Dear colleague,

The six sublevels of the cobalt $2p$ shell can separate a field that acts on the electron's spin from a field that acts on its orbital motion. Within a model that equates line positions with eigenvalues, they therefore test whether an effective field that acts on the spin alone, as in relativistic spin density functional theory, suffices. I derive the step that leads from the Dirac equation to that theory and build on it a model of a cobalt adatom on Pt(111) with four unknown parameters. One of them fixes the zero of energy. I infer the other three from a set of line positions and follow your error bars through to the result.

\paragraph{The data.}
The numbers below are made for this exercise and rounded as measured ones would be. They stand for the $2p$ photoemission lines of an adatom whose magnetic moment is held along the surface normal $z$, with no applied field. Each line is labelled by the angular momentum $j$ and the projection $m$ of the orbital that is emptied, and $E_{jm}$ is the binding energy with its sign reversed, counted from an arbitrary zero.

\begin{center}
\begin{tabular}{ccr}
$j$ & $m$ & $E_{jm}$ (eV) \\ \hline
$1/2$ & $-1/2$ & 0.59 \\
$1/2$ & $+1/2$ & 0.40 \\
$3/2$ & $-3/2$ & 15.18 \\
$3/2$ & $-1/2$ & 15.42 \\
$3/2$ & $+1/2$ & 15.60 \\
$3/2$ & $+3/2$ & 15.85
\end{tabular}
\end{center}

I take the labels as known, and the errors as independent and Gaussian with a common standard deviation $u=0.03$ eV.

\paragraph{Splitting the Dirac current.}
I use atomic units, $\hbar=m_e=e=4\pi\epsilon_0=1$, with $\mathbf B=\nabla\times\mathbf A$, so that the Bohr magneton is $\mu_B=1/2$ and $c$ is the inverse fine-structure constant. The electron has charge $-1$. In a real potential energy $v$ and a static vector potential $\mathbf A$, a stationary orbital obeys
\begin{equation}
\left(c\,\boldsymbol\alpha\cdot\boldsymbol\pi+\beta c^2+v\right)\psi=\varepsilon\psi,
\qquad \boldsymbol\pi=-i\nabla+\mathbf A=\mathbf p+\mathbf A .
\label{dirac}
\end{equation}
In terms of the Pauli matrices $\boldsymbol\sigma$,
\begin{equation}
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\quad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix}.
\end{equation}
Thus $\beta$ anticommutes with $\boldsymbol\alpha$ and commutes with $\boldsymbol\Sigma$, and $\alpha_k\alpha_l=\delta_{kl}+i\epsilon_{kln}\Sigma_n$, with repeated Cartesian indices summed. The particle current density is $\mathbf j=c\,\psi^\dagger\boldsymbol\alpha\psi$, and the expectation value of the term of \eqref{dirac} that contains $\mathbf A$ is $\int\mathbf j\cdot\mathbf A\,d^3r$.

Multiplying \eqref{dirac} by $\beta$ gives $c^2\psi=\beta(\varepsilon-v-c\,\boldsymbol\alpha\cdot\boldsymbol\pi)\psi$. Insert this for the right-hand factor $\psi$ in the current:
\begin{equation}
j_k=\frac{\varepsilon-v}{c}\,\psi^\dagger\alpha_k\beta\psi
+\psi^\dagger\beta\pi_k\psi
+i\epsilon_{kln}\,\psi^\dagger\beta\Sigma_n\pi_l\psi .
\end{equation}
Since $j_k$ is real, we may take the real part of each term. The matrix $\alpha_k\beta$ is anti-Hermitian, so the first term is imaginary and drops out. In the last term $i\pi_l=\partial_l+iA_l$ and $\beta\Sigma_n$ is Hermitian; the part with $A_l$ is imaginary, and the real part of $\psi^\dagger\beta\Sigma_n\partial_l\psi$ is half the derivative of $\psi^\dagger\beta\Sigma_n\psi$. What remains is the Gordon decomposition,
\begin{equation}
\mathbf j=\mathbf j_{\rm orb}+\tfrac12\nabla\times\mathbf s,\qquad
\mathbf j_{\rm orb}=\mathrm{Re}\,\psi^\dagger\beta(\mathbf p+\mathbf A)\psi,\qquad
\mathbf s=\psi^\dagger\beta\boldsymbol\Sigma\psi .
\label{gordon}
\end{equation}
For an exponentially decaying orbital and a vector potential that grows at most linearly with distance, integration by parts leaves no surface term, and
\begin{equation}
\int\mathbf j\cdot\mathbf A\,d^3r
=\int\mathbf j_{\rm orb}\cdot\mathbf A\,d^3r+\tfrac12\int\mathbf s\cdot\mathbf B\,d^3r .
\label{coupling}
\end{equation}
The second term is the energy of a magnetisation density $-\mu_B\mathbf s$ in the field $\mathbf B$.

\paragraph{The spin density functional.}
The premise of relativistic spin density functional theory is to drop the first term on the right of \eqref{coupling}. The external fields then couple to the particle density $\rho$ and to $\mathbf s$, which become the basic variables. Assume that both are reproduced by occupied positive-energy orbitals of a noninteracting system, $\rho=\sum_i\psi_i^\dagger\psi_i$ and $\mathbf s=\sum_i\psi_i^\dagger\beta\boldsymbol\Sigma\psi_i$, that vacuum contributions are omitted, and that the exchange-correlation energy $E_{xc}$ is differentiable. With the Hartree energy $E_H$, the total energy is
\begin{equation}
E=\sum_i\langle\psi_i|c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2|\psi_i\rangle
+\int\left(v_{\rm ext}\rho+\tfrac12\mathbf s\cdot\mathbf B\right)d^3r
+E_H[\rho]+E_{xc}[\rho,\mathbf s].
\end{equation}
A variation of $\psi_i^\dagger$ changes $\rho$ by $\delta\psi_i^\dagger\psi_i$ and $\mathbf s$ by $\delta\psi_i^\dagger\beta\boldsymbol\Sigma\psi_i$. Making $E$ stationary for normalised orbitals therefore gives the MacDonald--Vosko--Rajagopal equation,
\begin{equation}
\left(c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2+v_{\rm eff}
+\tfrac12\beta\boldsymbol\Sigma\cdot\mathbf B_{\rm eff}\right)\psi_i=\varepsilon_i\psi_i ,
\label{mvr}
\end{equation}
with
\begin{equation}
v_{\rm eff}=v_{\rm ext}+\frac{\delta(E_H+E_{xc})}{\delta\rho},\qquad
\mathbf B_{\rm eff}=\mathbf B+2\,\frac{\delta E_{xc}}{\delta\mathbf s}.
\end{equation}
The factor $1/2$ in \eqref{mvr} is $\mu_B$. In your case $\mathbf B=0$, and $\mathbf B_{\rm eff}$ is the exchange-correlation field.

\paragraph{A model with room for an orbital field.}
I assume that over the $2p$ shell $v_{\rm eff}=v_0-Z/r$, with an effective charge $Z$, and that $\mathbf B_{\rm eff}=2h_s\hat{\mathbf z}$ is uniform. To test whether this spin field suffices, I add an internal orbital field of independent strength, through an effective vector potential $h_o\,\hat{\mathbf z}\times\mathbf r$, whose curl is $2h_o\hat{\mathbf z}$, acting on $\mathbf j_{\rm orb}$. Because $(\hat{\mathbf z}\times\mathbf r)\cdot\mathbf p=L_z$, the perturbation of the field-free orbitals is
\begin{equation}
H'=\beta\left(h_s\Sigma_z+h_oL_z\right).
\label{pert}
\end{equation}
Both $h_s$ and $h_o$ are energies. Equation \eqref{mvr} is the case $h_o=0$. By \eqref{coupling}, a single uniform magnetic field coupled to the whole current is the case $h_o=h_s$.

I work to first order in $H'$, and I assume that your line positions equal the eigenvalues up to a common constant, which I absorb in $v_0$. The platinum and the cobalt valence electrons then enter through $v_0$, $Z$, $h_s$ and $h_o$. Every value inferred below is a parameter of this model and rests on these premises.

\paragraph{The level pattern.}
A field-free orbital has an upper component with the spin-angular function $\Omega_{\kappa m}$ and a lower one with $\Omega_{-\kappa,m}$, where $\kappa=-2$ for $p_{3/2}$ and $\kappa=1$ for $p_{1/2}$. Let $q$ be the share of the norm in the lower component, so that $\langle\beta\rangle=1-2q$. For $\Omega_{\kappa m}$ one has $j(j+1)=\kappa^2-1/4$ and $l(l+1)=\kappa(\kappa+1)$, and the projection theorem gives
\begin{equation}
\langle\sigma_z\rangle=m\,\frac{j(j+1)-l(l+1)+3/4}{j(j+1)}=-\frac{2m}{2\kappa+1}.
\label{proj}
\end{equation}
Write $\langle\beta\Sigma_z\rangle=mS$ and $\langle\beta L_z\rangle=mO$. The lower component enters with $\kappa$ reversed and with the minus sign of $\beta$, and $L_z=J_z-\Sigma_z/2$. Hence
\begin{equation}
S=-\frac{2(1-q)}{2\kappa+1}-\frac{2q}{2\kappa-1},\qquad O=1-2q-\frac S2 .
\end{equation}
From here on a subscript 3 or 1 gives the value of $2j$. For the quartet and the doublet,
\begin{equation}
\begin{aligned}
S_3&=\tfrac23-\tfrac4{15}q_3, & O_3&=\tfrac23-\tfrac{28}{15}q_3,\\
S_1&=-\tfrac23-\tfrac43q_1, & O_1&=\tfrac43-\tfrac43q_1 .
\end{aligned}
\label{factors}
\end{equation}
The perturbation conserves $J_z$ and parity, so it mixes neither the members of one multiplet nor $2p_{1/2}$ with $2s_{1/2}$. Each multiplet becomes an evenly spaced ladder about its centre $e_{2j}$:
\begin{equation}
E_{jm}=e_{2j}+m\,a_{2j},\qquad a_{2j}=S_{2j}h_s+O_{2j}h_o .
\label{ladder}
\end{equation}
For $q_3=q_1=0$ a pure spin field gives $a_1/a_3=-1$, while a field coupled to the whole current gives $a_1/a_3=+1/2$. The order of the doublet relative to the quartet thus distinguishes the two.

The Dirac--Coulomb eigenvalues, for $0<Z<c$, are $v_0+c^2w$, with
\begin{equation}
w_3=\sqrt{1-\frac{Z^2}{4c^2}},\qquad
w_1=\sqrt{\frac{1+\gamma}{2}},\qquad
\gamma=\sqrt{1-\frac{Z^2}{c^2}} .
\end{equation}
If the electron mass is restored, it multiplies both $\beta c^2$ in the Hamiltonian and $c^2w$ in the eigenvalue. The Hellmann--Feynman theorem for the mass then gives $\langle\beta\rangle=w$, that is, $q=(1-w)/2$. The distance between the two centres and its derivative are
\begin{equation}
D=e_3-e_1=c^2(w_3-w_1),\qquad
D'=\frac{dD}{dZ}=\frac Z4\left(\frac1{\gamma w_1}-\frac1{w_3}\right).
\label{fine}
\end{equation}
Since $w_3^2-w_1^2=(1-w_1^2)^2>0$ and $\gamma<1$, the derivative is positive, and $D$ determines $Z$ uniquely.

You can check \eqref{factors} against the undivided current. The orbital with $j=m=3/2$ is
\begin{equation}
\psi\propto r^{2w_3-1}e^{-Zr/2}\sin\theta\,e^{i\phi}
\left(1,\;0,\;i\lambda\cos\theta,\;i\lambda\sin\theta\,e^{i\phi}\right)^T,
\qquad \lambda^2=\frac{1-w_3}{1+w_3}.
\end{equation}
Its current $c\,\psi^\dagger\boldsymbol\alpha\psi$ is azimuthal, of size $(Z/2)\,\psi^\dagger\psi\sin\theta$. With $\langle r\rangle=(4w_3+1)/Z$ and $\langle\sin^2\theta\rangle=4/5$, the potential $\mathbf A=h\,\hat{\mathbf z}\times\mathbf r$ gives $\int\mathbf j\cdot\mathbf A\,d^3r=\frac25(4w_3+1)h$. This equals $\frac32(S_3+O_3)h$, as \eqref{gordon} requires.

\paragraph{Inverting the data.}
I minimise $\chi^2$, the sum of the squared differences between your six numbers and \eqref{ladder}, divided by $u^2$. Within each multiplet $\sum m=0$, so centres and slopes separate. The best centre is the mean of the lines, and the best slope is $\sum mE_{jm}/\sum m^2$, where $\sum m^2$ is $5$ for the quartet and $1/2$ for the doublet. The table gives
\begin{equation}
D=15.018\ \text{eV},\qquad
a_3=0.219\ \text{eV},\qquad
a_1=-0.190\ \text{eV}.
\end{equation}
The minimum is $\chi_0^2=0.97$ for two degrees of freedom. It comes from the quartet, since a straight line passes through both points of the doublet, and it tests the even spacing whatever the values of $h_s$ and $h_o$.

Solving \eqref{fine} gives $Z=23.883$, and with it $q_3=0.00190$ and $q_1=0.00192$. The factors \eqref{factors} become $S_3=0.6662$, $O_3=0.6631$, $S_1=-0.6692$ and $O_1=1.3308$. The two slopes are linear in the two fields, with the solution
\begin{equation}
h_s=\frac{O_1a_3-O_3a_1}{\Delta},\qquad
h_o=\frac{S_3a_1-S_1a_3}{\Delta},\qquad
\Delta=S_3O_1-O_3S_1 .
\label{invert}
\end{equation}
Here $\Delta=1.3303$, and the result is $h_s=0.314$ eV and $h_o=0.015$ eV. A positive $h_s$ lowers the states with spin along $-z$, whose magnetic moment points along $+z$.

\paragraph{How the errors carry through.}
Two linear combinations $\sum f_iE_i$ and $\sum g_iE_i$ of your lines have the covariance $u^2\sum f_ig_i$. The weights that define $D$, $a_3$ and $a_1$ are mutually orthogonal, so these three are uncorrelated, with
\begin{equation}
\mathrm{var}\,D=\left(\tfrac14+\tfrac12\right)u^2,\qquad
\mathrm{var}\,a_3=\frac{u^2}{5},\qquad
\mathrm{var}\,a_1=2u^2 .
\label{var}
\end{equation}
The standard deviation of $D$ is $u_D=0.026$ eV. Linearising \eqref{fine}, with $D'=2.54$ eV, gives $u_Z=u_D/D'=0.010$.

At fixed $Z$, equations \eqref{invert} and \eqref{var} give the variances and the covariance of the fields:
\begin{equation}
\begin{aligned}
u_s^2&=\frac{u^2}{\Delta^2}\left(\frac{O_1^2}{5}+2O_3^2\right),\qquad
u_o^2=\frac{u^2}{\Delta^2}\left(\frac{S_1^2}{5}+2S_3^2\right),\\
C&=-\frac{u^2}{\Delta^2}\left(\frac{O_1S_1}{5}+2O_3S_3\right).
\end{aligned}
\label{cov}
\end{equation}
With these, the inferred parameters are
\begin{equation}
\begin{aligned}
Z&=23.883\pm0.010,\\
h_s&=(0.314\pm0.025)\ \text{eV},\\
h_o&=(0.015\pm0.022)\ \text{eV}.
\end{aligned}
\end{equation}
The correlation coefficient of the fields is $C/(u_su_o)=-0.64$. It is negative because an error in the doublet splitting moves $h_s$ and $h_o$ in opposite directions. The difference $h_s-h_o$ therefore has a standard deviation $u_d=(u_s^2+u_o^2-2C)^{1/2}=0.043$ eV, larger than it would be for independent errors.

The error of $Z$ also reaches the fields, through $q_3$ and $q_1$. Differentiating \eqref{ladder} at fixed slopes shows that $dh_s/dZ$ and $dh_o/dZ$ follow from \eqref{invert} when $a_3$ and $a_1$ are replaced by
\begin{equation}
t_3=\frac{4h_s+28h_o}{15}\,\frac{Z}{8c^2w_3},\qquad
t_1=\frac{4(h_s+h_o)}{3}\,\frac{Z}{8c^2\gamma w_1},
\end{equation}
where the last factor of each is $dq/dZ$. Multiplied by $u_Z$, both derivatives are less than a thousandth of the corresponding errors in \eqref{cov}, so I hold $Z$ fixed in what follows.

A common offset of your energy scale cancels in $D$, $a_3$ and $a_1$. A stretch of the scale by a factor $1+\eta$ multiplies both fields by that factor at fixed $Z$ and leaves their ratio unchanged. To first order it moves $Z$ by $\eta D/D'$, which equals $u_Z$ at $\eta=0.17$ per cent.

\paragraph{What the data decide.}
Since $\chi^2$ is quadratic in the fields, imposing one linear condition raises its minimum by the square of the amount by which the free fit violates the condition, measured in standard deviations. Our two cases give
\begin{equation}
\begin{aligned}
h_o=0:&\quad \chi^2=\chi_0^2+\frac{h_o^2}{u_o^2}=1.4,\\
h_o=h_s:&\quad \chi^2=\chi_0^2+\frac{(h_s-h_o)^2}{u_d^2}=49.4,
\end{aligned}
\end{equation}
each for three degrees of freedom. The orbital field is within one standard deviation of zero, so the data are consistent with \eqref{mvr}; at two standard deviations they allow $h_o$ between $-0.03$ and $0.06$ eV. A single uniform field coupled to the whole current misses by 7.0 standard deviations.

If you adopt \eqref{mvr}, both slopes measure the same parameter. Weighting them with the inverse variances from \eqref{var} gives
\begin{equation}
h_s\big|_{h_o=0}=\frac{5S_3a_3+S_1a_1/2}{W}\pm\frac{u}{\sqrt W},\qquad
W=5S_3^2+\frac{S_1^2}{2},
\end{equation}
which is $(0.325\pm0.019)$ eV. Divided by $\mu_B$, this is the model's exchange-correlation field, $B_{\rm eff}=(5.6\pm0.3)$ kilotesla.

The data do not resolve the lower components in $\mathbf s$ and $\mathbf j_{\rm orb}$. Setting $q_3=q_1=0$ reduces \eqref{invert} to $h_s=a_3-a_1/2$ and $h_o=(a_3+a_1)/2$. These differ from the full values by 0.21 and 0.53 meV, each less than a tenth of its standard deviation.

In the same limit we can find the effect of second-order mixing within the $2p$ shell. The perturbation \eqref{pert} becomes $h_oJ_z+(h_s-h_o/2)\sigma_z$, and $\sigma_z$ connects the two states of equal $m=\pm1/2$. By \eqref{proj} its diagonal elements have magnitude $1/3$; because $\sigma_z^2=1$, the off-diagonal element has squared magnitude $8/9$. The two inner lines of the quartet rise, and both lines of the doublet fall, by
\begin{equation}
\delta=\frac89\,\frac{(h_s-h_o/2)^2}{D}=5.6\ \text{meV}.
\end{equation}
This shift is even in $m$ and cancels in both slopes. It adds $3\delta/2$ to the distance between the centres, so allowing for it would lower $Z$ by $3\delta/(2D')=0.0033$, less than half of $u_Z$.

\paragraph{Where to spend your measuring time.}
By \eqref{cov}, the doublet supplies 91 per cent of the variance of $h_o$, so sharpening its two lines gains more than sharpening the four of the quartet. With equal errors on all six lines, an orbital field of one tenth of the fitted $h_s$ would stand three standard deviations from zero at $u=14$ meV.

The labels of the doublet matter more than its error bars. Interchanging them reverses $a_1$ and leaves $D$ and $\chi_0^2$ unchanged, so the quality of the fit cannot reveal the mistake. Equation \eqref{invert} would then give $h_s=0.124$ eV and $h_o=0.205$ eV. These agree with each other within two standard deviations of their difference, while $h_o$ lies 9.2 standard deviations from zero, and the verdict on the two cases is reversed. The test for an orbital field in this model therefore needs the sign of $m$ in the doublet, relative to the quartet, from evidence other than these six energies.

The orbital field $h_o$ is varied in the figure, which shows the spin field $h_s$ that each slope then requires by \eqref{ladder}, at fixed $Z=23.883$. With your labels the lines of the quartet and the doublet cross at $h_o=0.015$ eV, close to the pure spin field $h_o=0$. Interchanging the labels of the doublet moves the crossing along the line of the quartet to $h_o=0.205$ eV, much nearer to the case $h_o=h_s$.

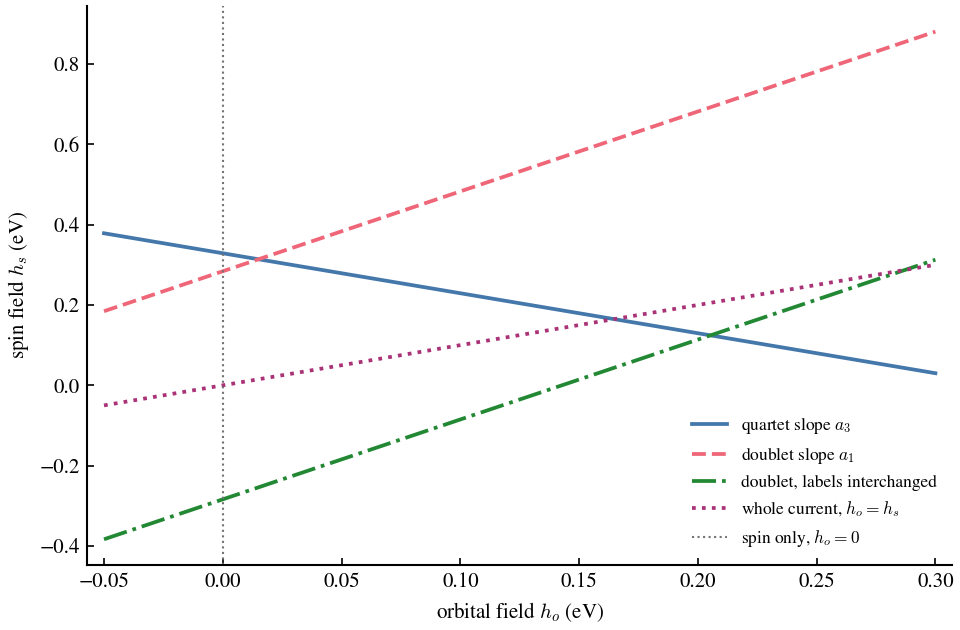

With best regards,\\
your colleague in theory